JACOBI ROTATIONS: WHAT ONE STEP REMOVES, AND HOW FAST THE STEPS CONVERGE

Premises and conventions

I take a real symmetric n×n matrix A with n ≥ 2 and entries a_ij. I measure its distance from diagonal form by

S(A) = Σ_{i≠j} a_ij², ω = √S.

Both members of each symmetric pair are counted in S. Arithmetic is exact in the derivation.

For a chosen pair p < q, I let J be the identity matrix except for

J_pp = J_qq = c, J_pq = s, J_qp = −s, with c = cos t and s = sin t.

J is orthogonal, so A' = JᵀAJ is symmetric and has the eigenvalues of A. Primes mark entries after the step.

1. The angle

Columns p and q of J are c e_p − s e_q and s e_p + c e_q. Multiplying out gives

a'_pq = (c e_p − s e_q)ᵀ A (s e_p + c e_q)
= (c² − s²) a_pq + cs (a_pp − a_qq)
= a_pq cos 2t − ½ (a_qq − a_pp) sin 2t.

I require a'_pq = 0 with a_pq ≠ 0. If a_pp ≠ a_qq, then

tan 2t = 2a_pq/(a_qq − a_pp),

and there is one solution with |t| < π/4. If a_pp = a_qq, the condition is cos 2t = 0, and I may take t = π/4 or t = −π/4. Thus |t| ≤ π/4 can be met in every case. If a_pq = 0, I take t = 0.

To get the tangent itself, I set T = tan t and τ = (a_qq − a_pp)/(2a_pq). Since cot 2t = (1 − T²)/(2T), the condition becomes

T² + 2τT − 1 = 0.

The product of the two roots is −1, so one root has |T| ≤ 1. It is

T = σ/(|τ| + √(1 + τ²)), where σ = 1 for τ ≥ 0 and σ = −1 for τ < 0.

The diagonal entries follow from the same columns:

a'_pp = c²a_pp − 2cs a_pq + s²a_qq.

The annihilation condition gives a_qq − a_pp = a_pq(c² − s²)/(cs). Therefore

a'_pp − a_pp = s²(a_qq − a_pp) − 2cs a_pq
= a_pq [s(c² − s²)/c − 2cs]
= −T a_pq.

The trace is conserved and the other diagonal entries do not change, so

a'_pp = a_pp − T a_pq, a'_qq = a_qq + T a_pq.

2. The loss in S

For r different from p and q, the step gives

a'_rp = c a_rp − s a_rq,
a'_rq = s a_rp + c a_rq.

This is a plane rotation of the pair (a_rp, a_rq), so a'_rp² + a'_rq² = a_rp² + a_rq². Entries with neither index in {p, q} stay as they were. The off-diagonal squares outside the pivot pair therefore have an unchanged sum. The pivot pair contributed 2a_pq² before the step and contributes 0 after it:

S(A') = S(A) − 2a_pq².

3. Largest pivot: linear convergence

Now I choose p, q so that |a_pq| is the largest off-diagonal magnitude. S has n(n−1) terms, none larger than a_pq², hence a_pq² ≥ S/[n(n−1)]. Inserting this in the loss formula gives

S(A') ≤ {1 − 2/[n(n−1)]} S(A).

Let A_k be the matrix after k steps, S_k = S(A_k), and ω_k = √S_k. Repetition yields

S_k ≤ {1 − 2/[n(n−1)]}^k S_0,

so S_k → 0. For n = 2 the bracket is zero and one step finishes.

The diagonal entries converge too. Write m_k for the pivot magnitude used on A_k. Each diagonal entry changes by at most |T| m_k ≤ m_k ≤ √(S_k/2). These bounds have a finite sum because they are dominated by a geometric series. Each diagonal entry therefore has a limit. The limiting matrix is diagonal and, by continuity of the characteristic polynomial, its entries are the eigenvalues of A with their multiplicities.

4. Distinct eigenvalues: quadratic convergence per sweep

For this part I add the premise that all eigenvalues are distinct. Let δ > 0 be their smallest separation. A sweep means N = n(n−1)/2 successive largest-pivot steps. I start counting at a matrix with ω_0 = ω ≤ δ/4. Section 3 guarantees that such a matrix is reached, and S never increases afterwards.

First I bound the angles. Split A_k into its diagonal part and its off-diagonal part. The spectral norm of the latter is at most its Frobenius norm ω_k ≤ ω. Weyl's inequality for symmetric matrices then says that the ordered diagonal entries differ from the ordered eigenvalues by at most ω. Consequently, for p ≠ q,

|a_qq − a_pp| ≥ δ − 2ω ≥ δ/2.

Because |2t| ≤ |tan 2t| for |2t| < π/2,

|t| ≤ m_k/|a_qq − a_pp| ≤ 2m_k/δ.

Next I bound the change of an entry that is not the pivot. If it changes at all, it belongs to one rotated pair (a_rp, a_rq). Rotation through t displaces that pair by a length

2|sin(t/2)| √(a_rp² + a_rq²) ≤ |t| √2 m_k ≤ 2√2 m_k²/δ.

The first inequality uses the choice of the largest pivot. Summing the loss formula over the sweep gives 2Σm_k² = S_0 − S_N ≤ ω². All non-pivot changes of any one entry, added in magnitude over the sweep, are therefore at most

η = √2 ω²/δ.

There are now two cases.

(a) All N positions serve as pivots, once each. Every entry has been set to zero at some step and has since drifted by at most η. Hence S_N ≤ n(n−1)η².

(b) Some position serves twice. Between two consecutive uses it starts from zero and drifts by at most η. At the second use it is the largest entry, so all off-diagonal magnitudes are at most η at that moment. Then S ≤ n(n−1)η² there, and S does not increase later. Again S_N ≤ n(n−1)η².

N steps on N positions leave no third case. If a pivot is zero, S is already zero and the bound holds at once. Taking the square root,

ω_N ≤ √[2n(n−1)] ω_0²/δ.

This is quadratic convergence per sweep, derived for largest pivots, distinct eigenvalues and ω_0 ≤ δ/4.

The eigenvectors come along. With V_k the product of the first k rotations, ‖V_{k+1} − V_k‖_F = 2√2 |sin(t/2)| ≤ √2 |t|. In the present regime |t| ≤ 2m_k/δ, whose sum is finite by section 3. Thus V_k converges to an orthogonal V, and VᵀAV is diagonal: the columns of V are eigenvectors.

5. Illustration: the inertia tensor of H₂O in tilted axes

I model an H₂O molecule of a process gas as three rigidly connected point masses. The given masses are m_H = 1.008 amu and m_O = 15.999 amu. The assumed bond length is d = 1.0 Å and the assumed bond angle is θ = 1.8 rad. The results below belong to this model.

In the molecular frame, O is at the origin and the H atoms are at (±d sin(θ/2), d cos(θ/2), 0). I move the origin to the centre of mass and form

I_ij = Σ m (|r|² δ_ij − r_i r_j),

where δ_ij is the Kronecker symbol. Reflection of the first coordinate exchanges the H atoms, and the third coordinate is zero, so this tensor is diagonal. With M = m_O + 2m_H its entries are

I₁ = (2m_H m_O/M) d² cos²(θ/2) = 0.691807 amu Å²,
I₂ = 2m_H d² sin²(θ/2) = 1.23702 amu Å²,
I₃ = I₁ + I₂ = 1.92883 amu Å².

For I₁, the H atoms lie at height m_O h/M and the O atom at −2m_H h/M, with h = d cos(θ/2); summing mass times height squared gives the stated factor.

The skew axes are orthonormal axes tilted against the molecule. I obtain the new coordinates by applying R_z(α), then R_x(β), then R_z(γ), with given angles α = 0.35 rad, β = 0.5 rad and γ = 0.2 rad. Here R_z(φ) sends (u₁, u₂) to (u₁ cos φ − u₂ sin φ, u₁ sin φ + u₂ cos φ), and R_x(φ) does the same to (u₂, u₃). The tensor built from the new coordinates is, in amu Å²,

a₁₁ = 0.83925, a₂₂ = 1.2633, a₃₃ = 1.7551,
a₁₂ = −0.25698, a₁₃ = −0.019333, a₂₃ = −0.32843.

Initially ω_0 = 0.590 amu Å². Picking the largest off-diagonal magnitude each time, I get the following steps, with ω in amu Å² after each rotation:

Step 1: pivot (2,3), t = −0.464 rad, ω_1 = 0.364
Step 2: pivot (1,2), t = −0.536 rad, ω_2 = 0.138
Step 3: pivot (1,3), t = 0.0683 rad, ω_3 = 0.0706
Step 4: pivot (2,3), t = −0.0722 rad, ω_4 = 0.00482
Step 5: pivot (1,2), t = 0.00624 rad, ω_5 = 3.48 × 10⁻⁴
Step 6: pivot (1,3), t = −1.99 × 10⁻⁴ rad, ω_6 = 2.17 × 10⁻⁶

For n = 3 the linear bound multiplies S by at most 2/3 per step. In step 1 the factor is S_1/S_0 = 0.381, below that limit.

The smallest separation of the principal moments is δ = 0.545 amu Å², so δ/4 = 0.136 amu Å². The starting ω_0 exceeds this threshold, while ω_3 lies below it. The quadratic bound therefore applies to the second sweep, steps 4 to 6:

ω_6 ≤ √12 ω_3²/δ = 0.0317 amu Å².

The computed ω_6 satisfies it. The final diagonal, in amu Å², is

0.691807, 1.23702, 1.92883,

which reproduces I₁, I₂ and I₃ to the figures shown.

The number of rotations k runs from 0 to 6 in the figure, which shows ω_k together with the linear bound (2/3)^{k/2} ω_0 and the threshold δ/4, for the given masses and fixed d = 1.0 Å, θ = 1.8 rad, α = 0.35 rad, β = 0.5 rad and γ = 0.2 rad. From the first rotation on, the computed values lie below the linear bound. Once ω_k is below δ/4, at k = 3, each further rotation reduces it by more than a factor of 10.

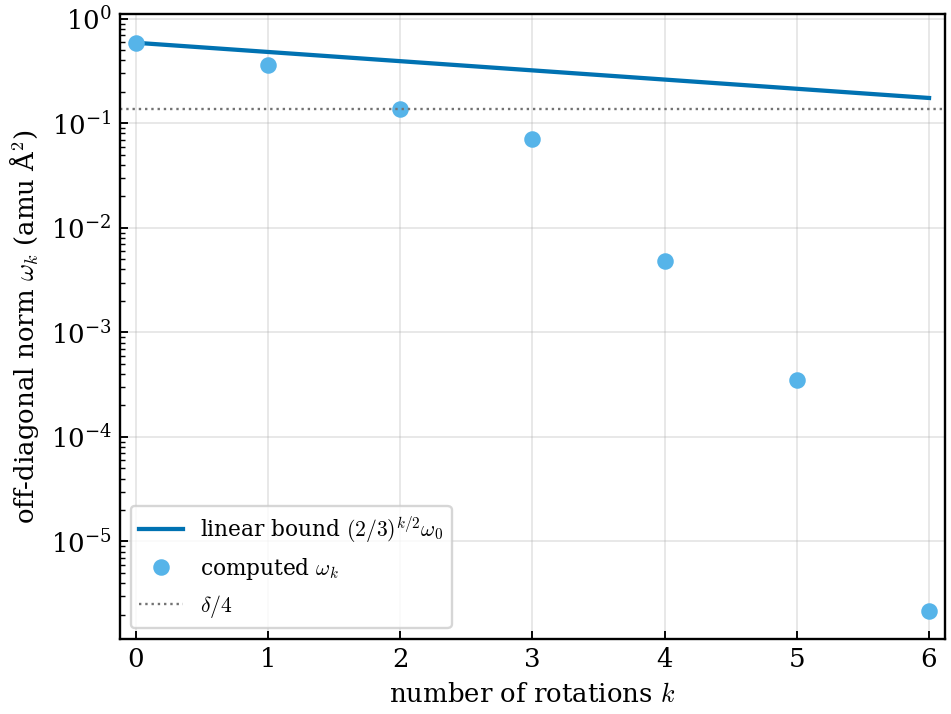

